## The square-root law for measurement intervals

A soft sensor estimates a quantity for each wafer from data logged by the tool, without measuring the wafer. If the error of this estimate accumulates from wafer to wafer and a measurement removes it, the choice of the measurement interval balances two costs: a short interval spends more on measurements, and a long one incurs more loss from prediction error. This section derives the interval that minimises the sum and converts it into a rule that calls for a measurement when the prediction variance reaches a threshold.

### Premises and conventions

Wafers pass through one scanner in the order $n = 0, 1, 2, \dots$, and time is counted in wafers. Let $y_n$ be one scalar component of the overlay of wafer $n$: the mean displacement, along one axis, of the newly exposed pattern relative to the layer beneath it. From the logged data of the scanner the soft sensor computes a value $f_n$. The difference

$$
b_n = y_n - f_n
$$

is the offset of the sensor, the part of the overlay that the logged data do not explain. The derivation rests on four premises.

1. **Drift.** The offset performs a random walk, $b_n = b_{n-1} + w_n$. The increments $w_n$ have mean zero and a known, constant variance $Q > 0$. They are independent of one another, of $b_0$ and of the logged data. No particular form of their distribution is assumed.
2. **Measurement.** A measurement of wafer $n$ returns $y_n$, and hence $b_n$, without error. The result is available when the estimate $\hat y_n$ for that same wafer is formed. Wafer 0 is measured.
3. **Decisions.** Whether wafer $n$ is measured is decided from the logged data and the results of earlier measurements. A measurement does not alter the increments.
4. **Cost.** Each measurement costs $c > 0$. Each wafer incurs a loss $k e_n^2$, where $e_n = y_n - \hat y_n$ is the prediction error and $k > 0$ is constant. The quantity to be minimised is the expected total cost per wafer in the limit of a long run.

The variance $Q$ has the dimension of a length squared, and $k$ is a cost per length squared. The product $kQ$ is therefore a cost, and $c/(kQ)$ is a pure number.

### Growth of the prediction variance

Let $m \le n$ be the most recently measured wafer, and call $a = n - m$ the age of the information at wafer $n$. A measured wafer has age zero. Applying premise 1 repeatedly gives

$$
y_n = f_n + b_m + \sum_{i=m+1}^{n} w_i , \tag{1}
$$

where the sum has $a$ terms and is empty for $a = 0$.

The first two terms of Eq. (1) are known. The information at hand consists of the logged data and the measurement results up to wafer $m$; by premise 3, the decisions to leave wafers $m+1, \dots, n$ unmeasured were made from this same information and add nothing to it. By premise 1, the increments in the sum are independent of all of it. With $\mathrm{E}$ denoting the expectation conditional on this information, the sum therefore has mean zero and mean square

$$
\mathrm{E}\Big[\Big(\sum_{i=m+1}^{n} w_i\Big)^{2}\Big]
= \sum_{i=m+1}^{n} \mathrm{E}[w_i^2] + \sum_{i \ne j} \mathrm{E}[w_i]\,\mathrm{E}[w_j] = aQ .
$$

Independence has been used to factor the cross terms, and each of them vanishes because the means are zero.

Now let $z$ be any estimate of $y_n$ formed from the information at hand. Subtract $z$ from Eq. (1), square, and take the expectation. The term linear in the sum drops out, leaving

$$
\mathrm{E}[(y_n - z)^2] = (f_n + b_m - z)^2 + aQ .
$$

The right side is smallest when its first term is zero. The best estimate is thus the sensor output corrected by the last measured offset, $\hat y_n = f_n + b_m$. Its error has mean zero and variance

$$
P(a) = aQ . \tag{2}
$$

The expected loss on a wafer of age $a$ is $kP(a)$. This variance depends on the age and not on the values that were measured, so it is known before the decision about the next measurement has to be made.

### Mean cost of a fixed interval

Suppose that every $N$th wafer is measured, where $N$ is a positive integer. The run divides into cycles, each made of one measured wafer followed by $N-1$ unmeasured ones. The ages within a cycle are $0, 1, \dots, N-1$. Writing this list forwards and backwards and adding the two gives $N$ pairs, each with sum $N-1$, so the ages add up to $N(N-1)/2$. One cycle contains one measurement, and its expected cost is

$$
K(N) = c + \sum_{a=0}^{N-1} kQa = c + \frac{kQ}{2}\,N(N-1) . \tag{3}
$$

Dividing by the number of wafers in the cycle gives the mean cost per wafer,

$$
C(N) = \frac{K(N)}{N} = \frac{c}{N} + \frac{kQ}{2}\,(N-1) . \tag{4}
$$

The first term is the cost of one measurement shared among $N$ wafers. The second is $k$ times the variance averaged over the cycle, $Q(N-1)/2$. For $N = 1$ every wafer is measured, the loss vanishes, and $C(1) = c$.

### The continuous optimum

First treat $N$ as a positive real variable in Eq. (4). The derivatives are

$$
\frac{dC}{dN} = -\frac{c}{N^2} + \frac{kQ}{2}, \qquad \frac{d^2C}{dN^2} = \frac{2c}{N^3} > 0 .
$$

The function is strictly convex, so the zero of its first derivative is its unique minimum. This zero lies at

$$
\boxed{\,N_0 = \sqrt{\frac{2c}{kQ}}\,} \tag{5}
$$

which is the square-root law. It falls in the admissible range $N \ge 1$ when $2c \ge kQ$.

To find the cost at and near the minimum, substitute $c = kQN_0^2/2$ into Eq. (4) and use $N_0^2/N + N = 2N_0 + (N-N_0)^2/N$:

$$
C(N) = C_0 + \frac{kQ}{2}\,\frac{(N-N_0)^2}{N},
\qquad
C_0 = kQ\Big(N_0 - \frac12\Big) = \sqrt{2ckQ} - \frac{kQ}{2} . \tag{6}
$$

Since the added term cannot be negative, $C_0$ is a lower bound on the cost of every integer interval.

The part of the cost that depends on the interval is $C + kQ/2 = c/N + kQN/2$. At $N_0$ its two terms are equal, each being $\sqrt{ckQ/2}$. At another interval $N = sN_0$ the first is divided by $s$ and the second multiplied by $s$, so that

$$
\frac{C(sN_0) + kQ/2}{C_0 + kQ/2} = \frac12\Big(s + \frac1s\Big) . \tag{7}
$$

Intervals that are too long and too short by the same factor thus cost the same. Equation (7) also gives the price of a wrong value of the drift variance. If Eq. (5) is evaluated with $\lambda Q$ in place of the true $Q$, then $s = \lambda^{-1/2}$. An error of a factor of four in either direction changes the interval by a factor of two and raises $C + kQ/2$ by one quarter.

### The integer optimum

A schedule needs a whole number of wafers. From Eq. (4), lengthening the interval by one wafer changes the mean cost by

$$
C(N+1) - C(N) = \frac{kQ}{2} - \frac{c}{N(N+1)} = \frac{kQ}{2}\left[1 - \frac{N_0^2}{N(N+1)}\right] . \tag{8}
$$

The bracket increases with $N$. The cost therefore falls from one integer to the next as long as $N(N+1) < N_0^2$, and it does not fall again once this inequality has failed. The optimal interval $N^*$ is the smallest positive integer with $N(N+1) \ge N_0^2$, which means

$$
N^*(N^*-1) < N_0^2 \le N^*(N^*+1) . \tag{9}
$$

If equality holds on the right, $N^*$ and $N^*+1$ have the same cost, and by convention the smaller is taken. Completing the square, $N(N+1) = (N+\tfrac12)^2 - \tfrac14$, turns the condition into the explicit formula

$$
N^* = \left\lceil \sqrt{N_0^2 + \tfrac14} - \tfrac12 \right\rceil , \tag{10}
$$

where $\lceil x \rceil$ is the smallest integer not less than $x$.

Two consequences follow from Eq. (9). First, its left member is at least $(N^*-1)^2$ and its right member is less than $(N^*+1)^2$, so

$$
|N^* - N_0| < 1 . \tag{11}
$$

The square-root law locates the integer optimum to within one wafer. Second, $N^* = 1$ if and only if $N_0^2 \le 2$, that is, $c \le kQ$. Every wafer should be measured when a measurement costs no more than the loss caused by a single step of the drift.

### No other schedule does better

Premise 3 also admits irregular schedules, including those that react to earlier results. Consider a run of $M$ wafers under any such schedule. Because wafer 0 is measured, the measurements divide the run into cycles of lengths $N_1, \dots, N_J$, with $\sum_j N_j = M$. The last cycle may be cut short by the end of the run, but it too begins with a measurement and contains the ages $0, \dots, N_J - 1$.

The lengths and their number may be random. Equation (2) was derived conditionally on the available information and holds for any admissible schedule. By the law of total expectation, the loss on each wafer may therefore be replaced by $kQa$ without changing the expected total. That total is the average of $\sum_j K(N_j)$ over the possible histories. In each history,

$$
\sum_{j=1}^{J} K(N_j) = \sum_{j=1}^{J} N_j\,C(N_j) \ge C(N^*) \sum_{j=1}^{J} N_j = M\,C(N^*) , \tag{12}
$$

because $C(N^*)$ is the least value of $C$ on the positive integers. Averaging preserves the inequality, so no admissible schedule has an expected cost per wafer below $C(N^*)$.

The fixed interval $N^*$ attains this bound in a long run. Each of its complete cycles costs $N^*C(N^*)$, and at most one incomplete cycle remains, with a cost no greater than $K(N^*)$. Divided by $M$, this remainder tends to zero as $M \to \infty$. Under premises 1 to 4, measuring every $N^*$th wafer is optimal among all admissible schedules.

### The trigger variance

The optimal schedule can be expressed through the uncertainty of the prediction. When a wafer arrives $a \ge 1$ wafers after the last measured one, the variance it would have if left unmeasured is $P = aQ$. The optimal schedule measures it as soon as $a(a+1) \ge N_0^2$. Multiplying this condition by $Q^2$ and inserting Eq. (5) gives

$$
P(P+Q) \ge P_0^2, \qquad \boxed{\,P_0 = QN_0 = \sqrt{\frac{2cQ}{k}}\,} \tag{13}
$$

The left side increases with $P$ for $P \ge 0$. The rule is therefore to measure the first wafer for which $P$ reaches or exceeds the positive root of the corresponding quadratic equation,

$$
P_{\mathrm t} = \sqrt{P_0^2 + \frac{Q^2}{4}} - \frac{Q}{2} . \tag{14}
$$

The square root lies between $P_0$ and $P_0 + Q/2$. The variance moves in steps of $Q$, and its value when the rule fires is $N^*Q$, to which Eq. (11) applies. Hence

$$
P_0 - \frac{Q}{2} < P_{\mathrm t} < P_0, \qquad |N^*Q - P_0| < Q . \tag{15}
$$

This is the sense in which the trigger variance is near $\sqrt{2cQ/k}$: the threshold and the variance at firing both differ from $P_0$ by a fraction less than $Q/P_0 = 1/N_0$. If $P_0$ itself is used as the threshold, the resulting interval is $\lceil N_0 \rceil$. This is at least $N^*$ because $P_0 > P_{\mathrm t}$, and at most $N^*+1$ by Eq. (11).

The rule has a direct meaning in terms of cost. Equation (3) gives $K(N+1) = K(N) + kQN$, and therefore

$$
C(N+1) - C(N) = \frac{kP(N) - C(N)}{N+1} . \tag{16}
$$

A cycle should be extended as long as the expected loss on the next wafer is below the mean cost per wafer of the cycle so far, and ended when that loss reaches the mean.

The interval and the trigger respond to the drift in opposite directions: $N_0 \propto Q^{-1/2}$, whereas $P_0 \propto Q^{1/2}$. A soft sensor that explains more of the wafer-to-wafer change, and so lowers $Q$ by a factor of four, doubles $N_0$ and halves $P_0$. The root-mean-square (rms) error belonging to the trigger, $\sqrt{P_0} = (2cQ/k)^{1/4}$, varies as the fourth root of each parameter or of its reciprocal.

### Delayed or noisy measurements

Premise 2 makes two demands, that the result be immediate and that it be free of error. Each is now relaxed in turn, for schedules with a fixed interval.

**Delay.** Let the result from wafer $m$ first be usable for wafer $m+d$, where $d$ is a fixed whole number. To use the estimate as a scanner correction, assume in addition that $f_n$ is computed from data logged before wafer $n$ is exposed, and that the scanner shifts the pattern by $-\hat y_n$ without error. With $y_n$ denoting the overlay that would arise without correction, the printed overlay is then $y_n - \hat y_n = e_n$, and adding the known correction to a measured overlay recovers $y_n$. A wafer is measured after its exposure, so in this use $d \ge 1$.

Each result now serves the wafers of ages $d, d+1, \dots, d+N-1$, and the mean cost becomes

$$
C_{\mathrm{del}}(N) = \frac{c}{N} + \frac{kQ}{N}\sum_{a=d}^{d+N-1} a = C(N) + kQd . \tag{17}
$$

The added term does not depend on $N$. The delay raises the cost and leaves $N_0$ and $N^*$ unchanged.

**Noise.** Let the result be immediate again, but let it carry an error $v$ of mean zero and variance $R$, independent of the drift, the logged data and the other measurement errors. At each measurement, move the estimated offset by a fraction $G$ of the difference between the measured offset and the previous estimate. A prior error $e$ of variance $P$ then becomes $(1-G)e - Gv$, with variance $(1-G)^2P + G^2R$. This quadratic in $G$ is least at $G = P/(P+R)$, where it equals

$$
S = \frac{PR}{P+R} .
$$

Between measurements the variance grows by $NQ$, so one cycle maps $S$ to $(S+NQ)R/(S+NQ+R)$. For $S \ge 0$ the slope of this map is at most $R^2/(NQ+R)^2$, which is less than one. By the contraction mapping theorem the variance converges to a unique fixed point. That point satisfies $S^2 + NQS - NQR = 0$, whose non-negative root is

$$
S = \tfrac12\Big(\sqrt{N^2Q^2 + 4NQR} - NQ\Big) . \tag{18}
$$

The variances in a cycle are now $S + aQ$ for $a = 0, \dots, N-1$, so the long-run mean cost is

$$
C_{\mathrm{noise}}(N) = C(N) + kS = \frac{c}{N} + \frac{k}{2}\Big(\sqrt{N^2Q^2 + 4NQR} - Q\Big) . \tag{19}
$$

Setting its derivative to zero gives

$$
\frac{c}{N^2} = \frac{kQ}{2}\,\frac{NQ + 2R}{\sqrt{N^2Q^2 + 4NQR}} .
$$

Introduce $\nu = N/N_0$ and $\rho = R/P_0$. The condition becomes $\nu^{-2} = (\nu + 2\rho)/\sqrt{\nu^2 + 4\nu\rho}$, and squaring its reciprocal yields

$$
\nu^4 = 1 - \frac{4\rho^2}{(\nu + 2\rho)^2} . \tag{20}
$$

An equivalent form is $\nu^3(\nu+2\rho)^2/(\nu+4\rho) = 1$. Its left side rises from zero to infinity, with the positive logarithmic derivative $3/\nu + 2/(\nu+2\rho) - 1/(\nu+4\rho)$, so there is one positive root. That root is the minimum, because the cost diverges both as $N \to 0$ and as $N \to \infty$.

For $\rho > 0$, Eq. (20) gives $\nu < 1$: noise shortens the continuous optimum. Expanding about $\nu = 1$ for small $\rho$ gives $\nu^4 = 1 - 4\rho^2 + O(\rho^3)$, and hence

$$
\nu = 1 - \rho^2 + O(\rho^3) . \tag{21}
$$

There is no term of first order because Eq. (18) expands as $S = R - R^2/(NQ) + O(R^3)$, and its leading term adds the same cost at every interval. The square-root law therefore holds for a noisy measurement up to a relative correction of second order in $R/P_0$.

### Numerical illustration: overlay sampling after exposure

Consider a model scanner whose parameters are all assumed. The unexplained overlay offset takes steps of 0.1 nm rms per wafer, so that $Q$ = 0.010 nm². The loss coefficient $k$ is 4 cost units per nm², and one overlay measurement costs $c$ = 10 cost units.

Equation (5) gives the continuous optimum $N_0$ = 22.36. Its square, 500, lies between the products 462 and 506 that appear in Eq. (9) for $N^*$ = 22. One wafer in 22 is therefore measured. The mean cost is 0.8745 cost units per wafer, against the lower bound $C_0$ = 0.8744 and against 10 when every wafer is measured. The table evaluates Eq. (4) at several intervals, with costs in cost units per wafer and the rms error $\sqrt{Q(N-1)/2}$ taken over a whole cycle.

| Interval $N$ | Measurement cost | Prediction loss | Total $C(N)$ | rms error (nm) |
|---|---|---|---|---|
| 5 | 2.000 | 0.080 | 2.080 | 0.14 |
| 10 | 1.000 | 0.180 | 1.180 | 0.21 |
| 22 (optimum) | 0.455 | 0.420 | 0.875 | 0.32 |
| 50 | 0.200 | 0.980 | 1.180 | 0.49 |
| 100 | 0.100 | 1.980 | 2.080 | 0.70 |

Equation (13) gives $P_0$ = 0.2236 nm², which corresponds to an rms error of 0.473 nm, and Eq. (14) gives the threshold $P_{\mathrm t}$ = 0.2187 nm². At age 21 the variance is 0.210 nm², still below the threshold. At age 22 it would be 0.220 nm², above the threshold, and that wafer is measured. With $P_0$ as the threshold the measurement would come one wafer later, and the mean cost would be higher by 0.027 %.

If each measurement result becomes usable after an assumed delay of 5 wafers, Eq. (17) raises the mean cost to 1.075 cost units per wafer at the same interval. If instead the measurement is immediate but has an assumed rms error of 0.2 nm, then $\rho$ = 0.179, and Eq. (20) gives $\nu$ = 0.982. The continuous optimum moves to 21.95 wafers. Comparing the two neighbouring integers in Eq. (19) shows that the best fixed interval for this model scanner is still $N$ = 22, now at a mean cost of 1.013 cost units per wafer.

Compared with an immediate, exact measurement, a delay of 5 wafers or an rms measurement error of 0.2 nm raises the mean cost at every interval but leaves the minimum at or just below $N_0$, as the figure shows for $c$ = 10 and $kQ$ = 0.040 cost units. The total $C(N)$ of Eq. (4) is drawn with its two terms, the falling measurement cost and the rising prediction loss. On the logarithmic axis it is symmetric about $N_0$, in agreement with Eq. (7), and its minimum is shallow enough that an interval wrong by a few wafers costs little.

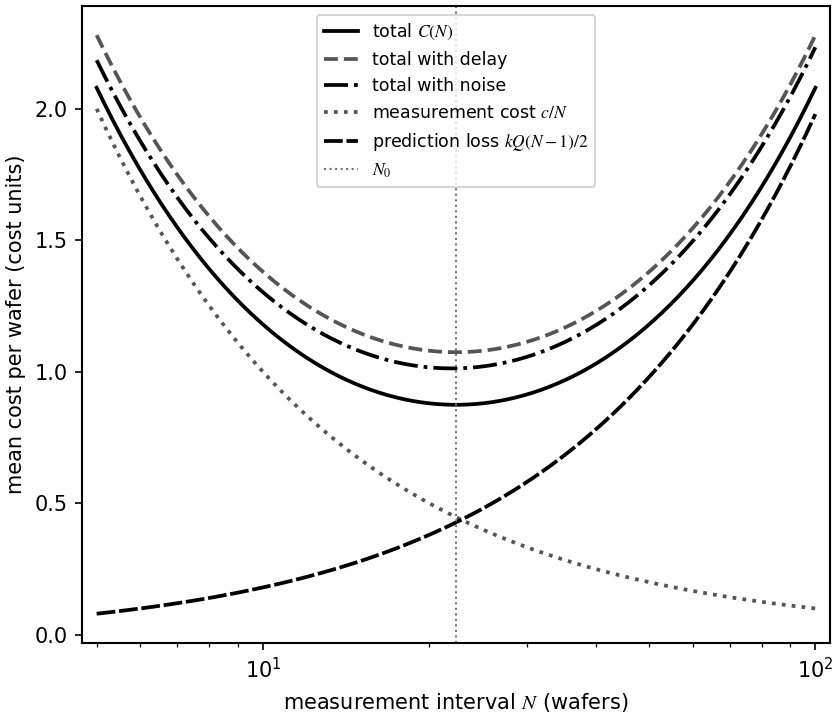

